\section*{Salt-film-limited growth of a one-dimensional pit}

A metal dissolves at the flat floor of a straight pit, and a salt film on the floor holds the solution there at saturation. This guide derives the current density and the depth as a function of time. At each pause, write down your prediction before you read on.

\subsection*{1. Premises and conventions}

The coordinate $x$ runs from the mouth, $x=0$, to the floor, $x=L(t)$. Fluxes $J$ are positive when directed \emph{outward}, from floor to mouth, and so is the current density $i$. The premises are:
\begin{enumerate}
\item The side walls are inert and all quantities depend on $x$ and $t$ alone.
\item The metal, of molar volume $V_m$, dissolves entirely as cations of charge number $z>0$. No other reaction takes place.
\item The solution in the pit holds one binary salt: these cations, at concentration $c$, and anions of charge number $z_a<0$, at concentration $a$. It is electrically neutral.
\item Both ions obey the dilute-solution (Nernst--Planck) flux law with constant diffusivities, $D$ for the cation and $D_a$ for the anion, and with mobilities given by the Nernst--Einstein relation. The temperature $T$ is uniform.
\item The salt film is thin compared with $L$, and its amount per area is constant. It fixes the cation concentration at the floor, $c(L)=c_s$.
\item The mouth has cation concentration $c_0$, with $0<c_0<c_s$. The limit $c_0\to0$ is taken at the end.
\item The pit is quasi-steady: at each depth, accumulation of ions in the solution and transport by liquid motion are dropped from the ion balances.
\end{enumerate}
Note that $c_s$ counts cations, not formula units of salt. The two counts agree when a formula unit contains one cation.

\subsection*{2. The two flux laws}

With $\phi$ the electric potential in the solution, the outward fluxes are
\begin{equation}
J_+ = D\left(\frac{dc}{dx}+\frac{zF}{RT}\,c\,\frac{d\phi}{dx}\right),
\label{cation}
\end{equation}
\begin{equation}
J_- = D_a\left(\frac{da}{dx}-\frac{|z_a|F}{RT}\,a\,\frac{d\phi}{dx}\right).
\label{anion}
\end{equation}
The signs follow from the outward convention: a concentration or a potential that rises toward the floor drives cations to the mouth.

\textbf{Pause and predict.} Cations leave the floor continually. What is the flux of the anions?

The metal supplies no anions, and the film, being constant in amount, neither takes them up nor releases them. Hence $J_-=0$ at the floor. Without accumulation the flux is the same at every $x$, so
\begin{equation}
J_-=0 \quad\text{throughout the pit.}
\label{zeroflux}
\end{equation}

\subsection*{3. The field that holds the anions in place}

Zero flux does not mean zero force. Setting the bracket in \eqref{anion} to zero gives
\begin{equation}
\frac{F}{RT}\frac{d\phi}{dx}=\frac{1}{|z_a|}\,\frac{1}{a}\frac{da}{dx}.
\end{equation}
Electroneutrality requires $zc=|z_a|a$. The concentrations are therefore proportional, and their logarithmic derivatives are equal:
\begin{equation}
\frac{F}{RT}\frac{d\phi}{dx}=\frac{1}{|z_a|}\,\frac{1}{c}\frac{dc}{dx}.
\label{field}
\end{equation}

\textbf{Pause and predict.} Does this field help or hinder the cations on their way out?

The concentration rises toward the floor, so by \eqref{field} the potential does too. The field points outward and helps the cations. Insert \eqref{field} into \eqref{cation}; the factor $c$ cancels:
\begin{equation}
J_+=D\left(\frac{dc}{dx}+\frac{z}{|z_a|}\frac{dc}{dx}\right)
= D\left(1+\frac{z}{|z_a|}\right)\frac{dc}{dx}.
\label{effective}
\end{equation}
The first term is diffusion and the second is migration. Migration carries the fraction $z/(z+|z_a|)$ of the cation flux. The anion diffusivity has dropped out because the anion flux is zero.

\subsection*{4. From flux to current}

\textbf{Pause and predict.} What shape does the concentration profile have?

Without accumulation $J_+$ is independent of $x$, so \eqref{effective} makes $dc/dx$ constant. The two boundary values then give
\begin{equation}
c(x)=c_0+(c_s-c_0)\frac{x}{L}.
\label{profile}
\end{equation}
The anions carry no current, so $i=zFJ_+$ and
\begin{equation}
iL=zFD\left(1+\frac{z}{|z_a|}\right)(c_s-c_0).
\end{equation}
Now let $c_0\to0$:
\begin{equation}
\boxed{\,iL=zFD\left(1+\frac{z}{|z_a|}\right)c_s\,}
\label{current}
\end{equation}

The limit needs care with the potential. Integrating \eqref{field} from mouth to floor gives
\begin{equation}
\phi(L)-\phi(0)=\frac{RT}{|z_a|F}\ln\frac{c_s}{c_0},
\end{equation}
which grows without bound as $c_0\to0$, while the current tends to the finite value in \eqref{current}. Zero concentration at the mouth is thus a limit of the current, approached through positive values of $c_0$.

\subsection*{5. From current to depth}

\textbf{Pause and predict.} The product $iL$ is constant. Will the depth grow in proportion to time, faster, or slower?

In a time $dt$ the floor loses $J_+\,dt$ moles of metal per area, which occupied a thickness $V_mJ_+\,dt$. Therefore
\begin{equation}
\frac{dL}{dt}=V_mJ_+=\frac{V_m i}{zF}
=\frac{V_mD\,(1+z/|z_a|)\,c_s}{L}.
\label{growth}
\end{equation}
Multiply by $L$ and use $L\,dL/dt=\tfrac12\,d(L^2)/dt$. If the film is present from depth $L_0$ at $t=0$, integration gives
\begin{equation}
L^2-L_0^2=2V_mD\left(1+\frac{z}{|z_a|}\right)c_s\,t.
\end{equation}
In the limit $L_0\to0$ this becomes
\begin{equation}
\boxed{\,L^2=2V_mD\left(1+\frac{z}{|z_a|}\right)c_s\,t\,}
\label{depth}
\end{equation}
Growth slows down: reaching twice the depth takes four times as long. Since $L\propto t^{1/2}$, equation \eqref{current} gives $i\propto t^{-1/2}$.

\textbf{Pause and predict.} How does the mean current density from $0$ to $t$ compare with the value at $t$?

The charge passed per area is $zFL/V_m$, so the mean is $zFL/(V_mt)$. Differentiating \eqref{depth} gives $dL/dt=L/(2t)$, hence $i=zFL/(2V_mt)$. The mean is twice the final value.

\subsection*{6. What the quasi-steady premise drops}

The solution can now be used to compare the dropped terms with $J_+=(dL/dt)/V_m$. For $c_0\to0$, the profile \eqref{profile} holds $c_sL/2$ moles of cations per area. This content grows at the rate $(c_s/2)\,dL/dt$, which is the fraction $V_mc_s/2$ of $J_+$. For the anions the fraction is $z/|z_a|$ times as large.

Liquid that follows the floor at speed $dL/dt$ carries at most $c_s\,dL/dt$ of cations inward, and at most $z/|z_a|$ times that of anions. Each dropped term is therefore at most the fraction
\begin{equation}
\varepsilon=V_mc_s\,\max\left(1,\frac{z}{|z_a|}\right)
\label{epsilon}
\end{equation}
of $J_+$. This bound depends on neither depth nor time, and it vanishes as $V_mc_s\to0$ at fixed charge numbers.

\subsection*{7. Illustration: a model nickel pit in chloride solution}

Consider a model pit in a nickel layer. The metal is assumed to dissolve as divalent cations, $z=$ 2, and the anion is chloride, $|z_a|=1$. The other parameters are also assumed: $V_m=$ 6.5 cm$^3$/mol, $D=$ 500 $\mu$m$^2$/s and $c_s=$ 4000 mol/m$^3$. The dilute-solution flux law is kept as a premise up to this saturation concentration, so the results belong to the model. The pit starts at zero depth and grows for 60 s.

\textbf{Pause and predict.} What is the migration factor, and what share of the current does migration carry?

The factor is $1+2/1=3$, and migration carries two thirds of the current. Equation \eqref{depth} gives the depth
\begin{center}
$L=$ 68.4 $\mu$m,
\end{center}
and \eqref{current} gives the current density at that moment,
\begin{center}
$i=$ 1.69 A/cm$^2$.
\end{center}
The mean current density over the whole period is 3.38 A/cm$^2$, twice the final value.

If the field term in \eqref{cation} were deleted, the factor 3 would become 1 and the calculated depth would fall by $\sqrt3$, to 39.5 $\mu$m. The bound \eqref{epsilon} is $\varepsilon=$ 0.052, so each dropped term is less than one tenth of the cation flux in this model.

The plot below shows the depth of the model pit against time, with and without the field term in \eqref{cation}, for $z=$ 2, $|z_a|=1$, $V_m=$ 6.5 cm$^3$/mol, $D=$ 500 $\mu$m$^2$/s and $c_s=$ 4000 mol/m$^3$. Both curves rise steeply at first and then flatten, as $L\propto t^{1/2}$ requires. Migration makes the pit deeper by the same factor $\sqrt3$ at every time $t>0$, so the gap between the curves widens as the pit grows.

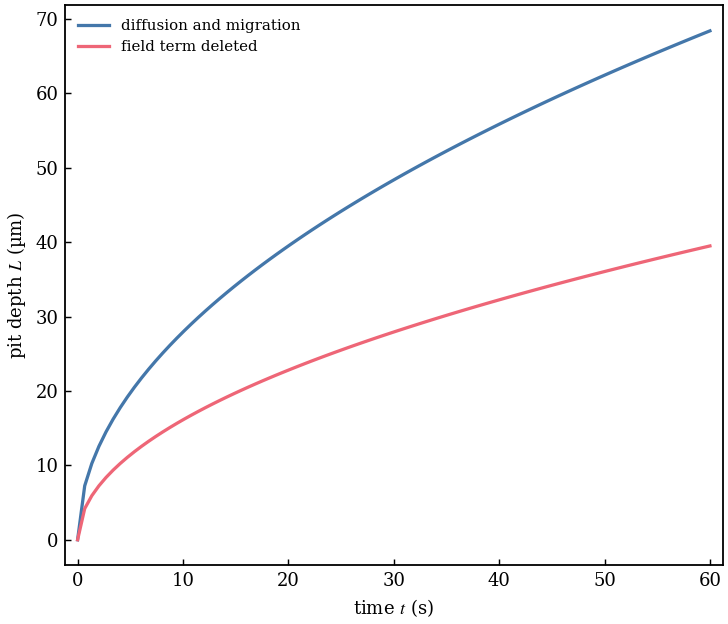

